How far do excess interstitials reach sideways in a thin silicon film?

QUESTION

I'm modelling an anneal after implantation in a silicon film of thickness h = 200 nm. The bottom interface reflects self-interstitials. At the top surface they recombine, with a recombination length Lₛ = 20 nm. An implanted region at y < 0 holds the plane y = 0 at a constant excess concentration u₀, the same at every depth. The film extends without limit towards positive y, and nothing varies along the third direction.

I take a steady state, a uniform diffusivity D, and no sources, traps or recombination inside the film at y > 0. If the top surface were a perfect sink, I'd expect a lateral decay length of 2h/π.

(a) What is the decay length far from the edge for my value of Lₛ?
(b) How does it compare with the perfect-sink value?
(c) At what distance from the edge is the excess at the bottom interface down to 0.01 u₀?

ANSWER

Short version: the decay length is 140 nm, against 127 nm for a perfect sink. The bottom excess reaches 0.01 u₀ at y = 677 nm. These are results of your model, with its stated h and Lₛ.

1. Equations

Let z run from the bottom (z = 0) to the top (z = h). Let u = C − C*, where C is the interstitial concentration and C* its uniform equilibrium value. In the steady state, with uniform D and no bulk reactions,

∂²u/∂y² + ∂²u/∂z² = 0.

The reflecting bottom requires ∂u/∂z = 0 at z = 0. At the top, the outward diffusion flux equals the surface recombination rate per area:

−D ∂u/∂z = kₛ u at z = h.

With D in cm²/s and kₛ in cm/s, the ratio Lₛ = D/kₛ is a length, and the condition becomes

∂u/∂z = −u/Lₛ at z = h.

D has now dropped out, so the steady profile depends on h, Lₛ and the edge condition.

2. The lateral modes

Try u = Z(z) exp(−qy) with q > 0, so that the excess vanishes far away. Laplace's equation gives Z″ = −q²Z, and the bottom condition selects Z = cos(qz). The top condition then reads

−q sin(qh) = −cos(qh)/Lₛ, or q tan(qh) = 1/Lₛ.

Write x = qh, a pure number:

x tan x = h/Lₛ.

On 0 < x < π/2 the left side rises continuously from 0 to infinity, so there is one root x₁ in this interval. The next roots xₙ lie between (n − 1)π and (n − ½)π, for n = 2, 3, and so on.

By the Sturm–Liouville theorem these cosines form a complete orthogonal set on 0 < z < h. The full solution is therefore

u(y,z) = u₀ Σ aₙ cos(xₙz/h) exp(−xₙy/h).

The first term has the smallest decay rate. Its coefficient is positive for your uniform edge, because cos(x₁z/h) is positive throughout the film. Far from the edge the excess thus decays as exp(−y/λ), with

λ = 1/q₁ = h/x₁.

Near the edge the higher terms contribute too, so the profile there is not a single exponential.

3. Part (a): the number

Here h/Lₛ = 200 nm / 20 nm = 10. On the interval 0 < x < π/2 the root condition can be rewritten as

x = arctan[(h/Lₛ)/x].

The slope of the right side has magnitude (h/Lₛ)/[(h/Lₛ)² + x²], which is less than Lₛ/h. Each iteration therefore shrinks the error by more than a factor h/Lₛ. Starting from x = π/2:

first step: 1.4150
second step: 1.4302
third step: 1.4287
fourth step: 1.4289
converged root: x₁ = 1.4289

Hence

q₁ = x₁/h = 0.00714 nm⁻¹,
λ = h/x₁ = 200 nm / 1.4289 = 140.0 nm.

A particle balance checks this. For a first-mode amplitude A, the lateral flow through the plane at y, per unit length along the third direction, is

∫₀ʰ D q₁ A cos(q₁z) exp(−q₁y) dz = D A sin(q₁h) exp(−q₁y).

All of it must leave through the top surface beyond y, where the loss is

∫ (D/Lₛ) A cos(q₁h) exp(−q₁y′) dy′ = D A [cos(q₁h)/(q₁Lₛ)] exp(−q₁y),

with y′ running from y to infinity. The two factors are sin(q₁h) = 0.9899 and cos(q₁h)/(q₁Lₛ) = 0.9899, so the balance closes.

4. Part (b): comparison with a perfect sink

A perfect sink means Lₛ → 0. Then x tan x → ∞, so x₁ → π/2 and

λ → 2h/π = 2 × 200 nm / π = 127.3 nm.

Your expected formula is thus the correct limit. The finite recombination length makes the decay length longer by 12.6 nm, or 9.93 %.

The root condition also brackets the answer. Put δ = π/2 − q₁h. Then tan δ = 1/tan(q₁h) = q₁Lₛ. Since 0 < δ < tan δ, it follows that

q₁h < π/2 < q₁(h + Lₛ),

and therefore

2h/π < λ < 2(h + Lₛ)/π.

For your film the upper bound is 140.1 nm, and the calculated λ lies between the two bounds.

The decay length rises with Lₛ from the perfect-sink value, at first almost along the upper bound and then increasingly below it. The plot shows λ and its two bounds against Lₛ for a fixed film thickness h = 200 nm, with your Lₛ = 20 nm marked.

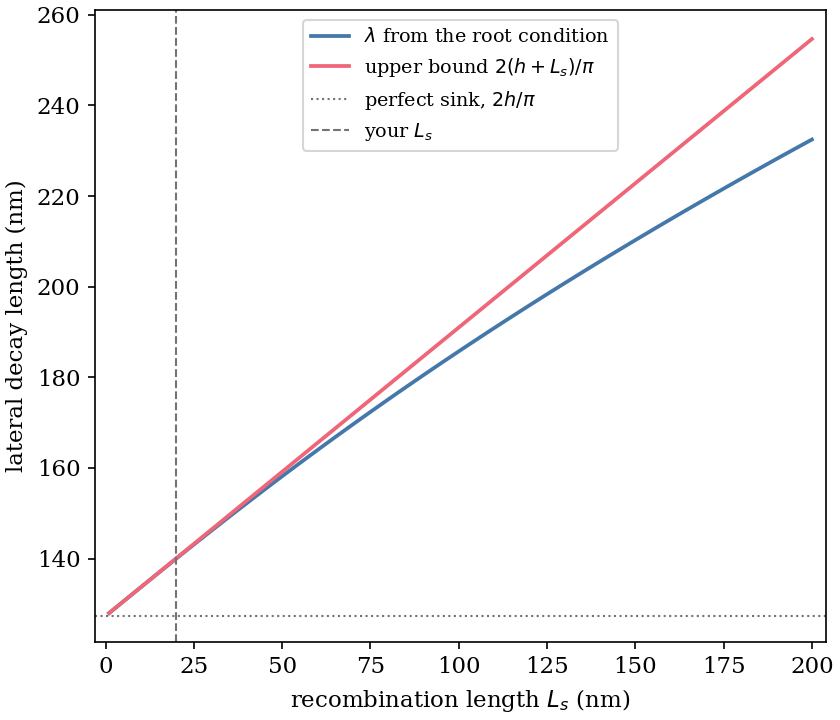

5. Part (c): distance to the chosen excess

Projecting the uniform edge value onto the first cosine gives

a₁ = ∫₀ʰ cos(q₁z) dz / ∫₀ʰ cos²(q₁z) dz
= 4 sin x₁ / (2x₁ + sin 2x₁)
= 1.262.

Both integrals are lengths, so a₁ is a pure number. At the bottom, cos(0) = 1, and the first term gives u/u₀ = a₁ exp(−y/λ). Setting this equal to 0.01 yields

y = λ ln(a₁/0.01)
= 140.0 nm × ln(126.2)
= 677 nm.

It remains to bound the terms left out. The same projection gives aₙ = 4 sin xₙ/(2xₙ + sin 2xₙ). At every root tan xₙ > 0, so sin 2xₙ > 0 and |aₙ| < 2/xₙ. For n ≥ 2 we also have xₙ > (n − 1)π ≥ π. Summing the resulting geometric series gives

|higher terms|/u₀ < (2/π) / [exp(πy/h) − 1].

At y = 677 nm this bound is 1.5 × 10⁻⁵, which is less than one hundredth of the target value 0.01. The first mode therefore suffices for part (c).

RESULTS

(a) λ = 140 nm.
(b) The perfect-sink value is 127 nm, so your surface lengthens the decay by 9.93 %.
(c) The bottom excess is 0.01 u₀ at y = 677 nm.